# Ge pile-up under parabolic oxidation: the assumption of constant interdiffusivity

**Problem.** A relaxed, semi-infinite silicon–germanium alloy of uniform initial Ge fraction $x_0$ is oxidised with parabolic kinetics and total Ge rejection.

(a) Reduce the problem to similarity form for an interdiffusivity $D(x)$.
(b) Derive the Ge fraction $x_s$ at the interface and identify the step that needs a constant $D$.
(c) Find the first correction when $D$ depends on composition.
(d) Solve one nonlinear case without expansion.
(e) Evaluate the correction for $\mathrm{Si}_{0.8}\mathrm{Ge}_{0.2}$ in dry O₂ at 1100 °C.

## Premises and conventions

The depth $z$ is measured into the alloy from the original surface, in the frame of the undisturbed bulk. The interface is planar and lies at $z=s(t)$. Si and Ge atoms occupy equal, fixed volumes in the alloy. The Ge fraction $x$ obeys Fick's law, with $D(x)$ smooth, positive and bounded over the compositions present. We write $D_0=D(x_0)$ and $\kappa=D/D_0$.

The oxide is pure SiO₂ of thickness $\sqrt{Bt}$, with a prescribed constant $B$. Each unit of oxide thickness consumes a thickness $r$ of alloy, where $r$ is the number density of Si in the oxide divided by the atomic density of the alloy. Hence

$$s=2L\sqrt{D_0t},\qquad L=\frac r2\sqrt{\frac{B}{D_0}} .$$

A solution is admissible if $0<x_s<1$.

## (a) Similarity form

The Ge swept up by the interface must diffuse back into the alloy, so

$$\frac{\partial x}{\partial t}=\frac{\partial}{\partial z}\left(D\frac{\partial x}{\partial z}\right),\qquad -D\frac{\partial x}{\partial z}\bigg|_{z=s}=x_s\frac{ds}{dt}, \tag{1}$$

with $x\to x_0$ at large depth. Put $\eta=z/(2\sqrt{D_0t})$, denote $d/d\eta$ by a prime, and define the scaled flux $J=-\kappa x'$. For a profile $x(\eta)$, Eqs. (1) become

$$J'=2\eta x',\qquad J(L)=2Lx_s,\qquad x(\infty)=x_0. \tag{2}$$

Time has dropped out. The similarity solution therefore has a time-independent $x_s$ whether or not $D$ is constant.

Two consequences are needed below. First, $J'=-2\eta J/\kappa$, so $J$ keeps its positive sign and decays to zero. The profile falls monotonically, and $x_s>x_0$. Second, integrating the first of Eqs. (2) by parts from $L$ to infinity gives the Ge balance

$$\int_L^\infty (x-x_0)\,d\eta=Lx_0. \tag{3}$$

## (b) Where the assumption enters

Define

$$F(\eta)=\sqrt\pi\,\eta\,e^{\eta^2}\operatorname{erfc}\eta,\qquad \psi(\eta)=\frac{F(\eta)}{2\eta}.$$

Differentiation gives $\psi'=F-1$. The integral of the complementary error function is

$$\operatorname{ierfc}\eta=\int_\eta^\infty\operatorname{erfc}\xi\,d\xi=\frac{e^{-\eta^2}}{\sqrt\pi}\,[1-F(\eta)].$$

It is positive, so $0<F<1$ for $\eta>0$.

Now differentiate the product $\psi J$ and use Eqs. (2):

$$(\psi J)'=(1-F)\kappa x'+Fx'=x'+(1-F)(\kappa-1)x'.$$

Integrate from $L$ to infinity. The left side gives $-F(L)x_s$, and the first term on the right gives $x_0-x_s$. Thus

$$x_s\,[1-F(L)]=x_0+\int_L^\infty[1-F(\eta)]\,(\kappa-1)\,x'\,d\eta. \tag{4}$$

**The assumption of constant $D$ enters here:** it sets $\kappa=1$ and removes the integral. What remains is

$$x_s^{(0)}=\frac{x_0}{1-\sqrt\pi\,L\,e^{L^2}\operatorname{erfc}L}. \tag{5}$$

For small $L$, $F\simeq\sqrt\pi L$ and $x_s^{(0)}\simeq x_0(1+\sqrt\pi L)$. For large $L$, $1-F\simeq1/(2L^2)$ and $x_s^{(0)}\simeq2L^2x_0$, which is admissible for an alloy dilute enough that $2L^2x_0<1$.

Equation (4) also fixes the sign of the correction. If $D$ increases with Ge content, then $\kappa>1$ throughout the pile-up, while $1-F>0$ and $x'<0$. The integral is negative, and Eq. (5) is an upper bound on $x_s$.

## (c) First correction

Let $\kappa$ be a smooth function of $\beta(x-x_0)$, with

$$\kappa=1+\beta(x-x_0)+O(\beta^2),\qquad \beta=\frac{d\ln D}{dx}\bigg|_{x_0}.$$

The expansion is made at fixed $D_0$ and $B$, and so at fixed $L$. The integrand of Eq. (4) already contains one factor $\beta$, so to first order it can be evaluated with the constant-$D$ profile. For $\kappa=1$, Eqs. (2) and (3) give

$$x-x_0=A\operatorname{erfc}\eta,\qquad A\operatorname{ierfc}L=Lx_0.$$

For this profile $(1-F)x'=-2A\operatorname{ierfc}\eta$. Since the derivative of $\operatorname{ierfc}\eta$ is $-\operatorname{erfc}\eta$, the integral in Eq. (4) is

$$-2\beta A^2\int_L^\infty\operatorname{erfc}\eta\;\operatorname{ierfc}\eta\,d\eta=-\beta A^2(\operatorname{ierfc}L)^2=-\beta L^2x_0^2 .$$

Therefore

$$\boxed{x_s=x_s^{(0)}\left[1-\beta x_0L^2+O(\beta^2)\right]} \tag{6}$$

The relative correction is $-\beta x_0L^2=-\beta x_0r^2B/(4D_0)$, independent of time. Truncated after this term, Eq. (6) respects the requirement $x_s>x_0$ of part (a) as long as

$$\beta<\beta_c=\frac{F(L)}{x_0L^2}. \tag{7}$$

## (d) A nonlinear case in closed form

To measure the remainder of Eq. (6), take the model law

$$\kappa=\frac1{v^2},\qquad v=1-a(x-x_0),\qquad a=\frac\beta2\ge0,$$

which has the logarithmic slope $\beta$ at $x_0$. Introduce the variables

$$\mu=\eta v+\frac{aJ}{2},\qquad y=\frac xv .$$

By Eqs. (2), $\mu'=v$, and the interface lies at $\mu=\Lambda=(1+ax_0)L$. Since $dy/dx=(1+ax_0)/v^2$, the flux in the new variables is

$$K=-\frac{dy}{d\mu}=(1+ax_0)\frac Jv .$$

A further differentiation gives

$$\frac{dK}{d\mu}=(1+ax_0)\frac{2x'}{v^3}\left(\eta v+\frac{aJ}{2}\right)=2\mu\frac{dy}{d\mu}.$$

The boundary conditions are $K(\Lambda)=2\Lambda y_s$ and $y(\infty)=x_0$. These are Eqs. (2) for constant diffusivity, with $\Lambda$ in place of $L$, so $y_s=x_0/[1-F(\Lambda)]$. Inverting through $x=(1+ax_0)y/(1+ay)$ yields

$$x_s=\frac{(1+ax_0)\,x_0}{1-F(\Lambda)+ax_0}. \tag{8}$$

Along this solution $v=(1+ax_0)/(1+ay)$ is positive, so the pole of the model law is not reached.

As a check, use the identity $L\,dF/dL=F-2L^2(1-F)$. At $a=0$ it gives

$$\frac{\partial\ln x_s}{\partial a}=x_0-x_0(1+2L^2)=-2x_0L^2,$$

which reproduces Eq. (6) because $a=\beta/2$.

## (e) Size of the correction

The initial fraction is $x_0$ = 0.2. Oxidation in dry O₂ at 1100 °C is represented by the assumed parameters $B$ = 8 nm²/s, $r$ = 0.45 and $D_0$ = 1 nm²/s. The assumed slope is $\beta$ = 8, and two smaller assumed slopes, 0.5 and 2, serve for comparison. The results below belong to this model.

These parameters give $L$ = 0.636 and $F(L)$ = 0.623, so constant $D$ predicts $x_s^{(0)}$ = 0.530. This is admissible: for the given $x_0$, Eq. (5) reaches unity at $L$ = 1.18. The coefficient of the first correction is $x_0L^2$ = 0.0810. The reductions in the table are relative to $x_s^{(0)}$.

| $\beta$ | First-order reduction (%) | $x_s$, first order | $x_s$, Eq. (8) | Reduction from Eq. (8) (%) |
|---|---|---|---|---|
| 0.5 | 4.05 | 0.508 | 0.510 | 3.82 |
| 2 | 16.2 | 0.444 | 0.461 | 13.0 |
| 8 | 64.8 | 0.187 | 0.358 | 32.5 |

At $\beta$ = 0.5 the first-order shift agrees with the full shift of the model law to better than a tenth. At $\beta$ = 2 it is 1.25 times the full shift.

The slope $\beta$ = 8 exceeds the limit $\beta_c$ = 7.69 of Eq. (7). The first-order value then falls below $x_0$ and must be rejected; its shift is about twice the full one. For this slope Eq. (8) gives an interface diffusivity of 7.34 $D_0$ and an interface fraction $x_s$ = 0.358, against 0.530 for constant $D$. The pile-up remains self-similar, but its height $x_s-x_0$ is 47.8 % of the constant-$D$ value.

The first-order line and the full result of the model law leave the constant-$D$ value with a common tangent, but the line crosses $x_0$ at $\beta_c$ = 7.69, whereas the full result flattens and stays above $x_0$. The curves give $x_s$ against the slope $\beta$ from Eqs. (5), (6) and (8), at fixed $x_0$ = 0.2 and $L$ = 0.636.

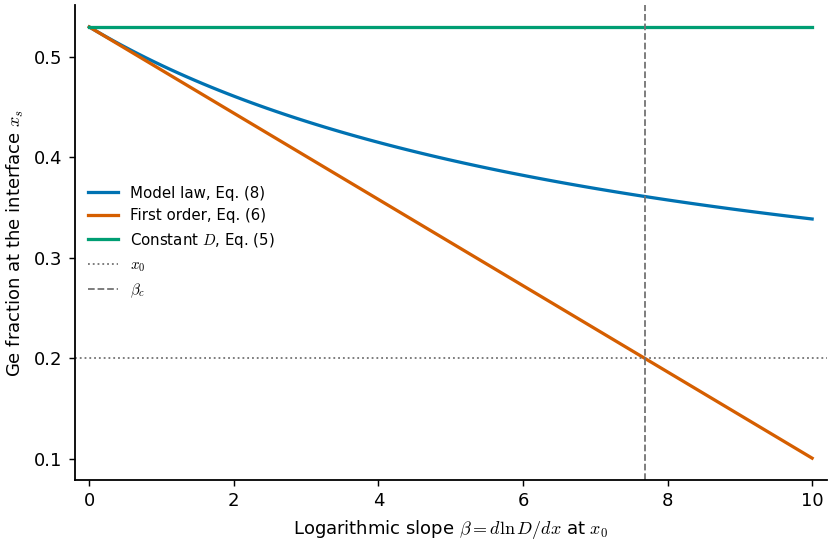

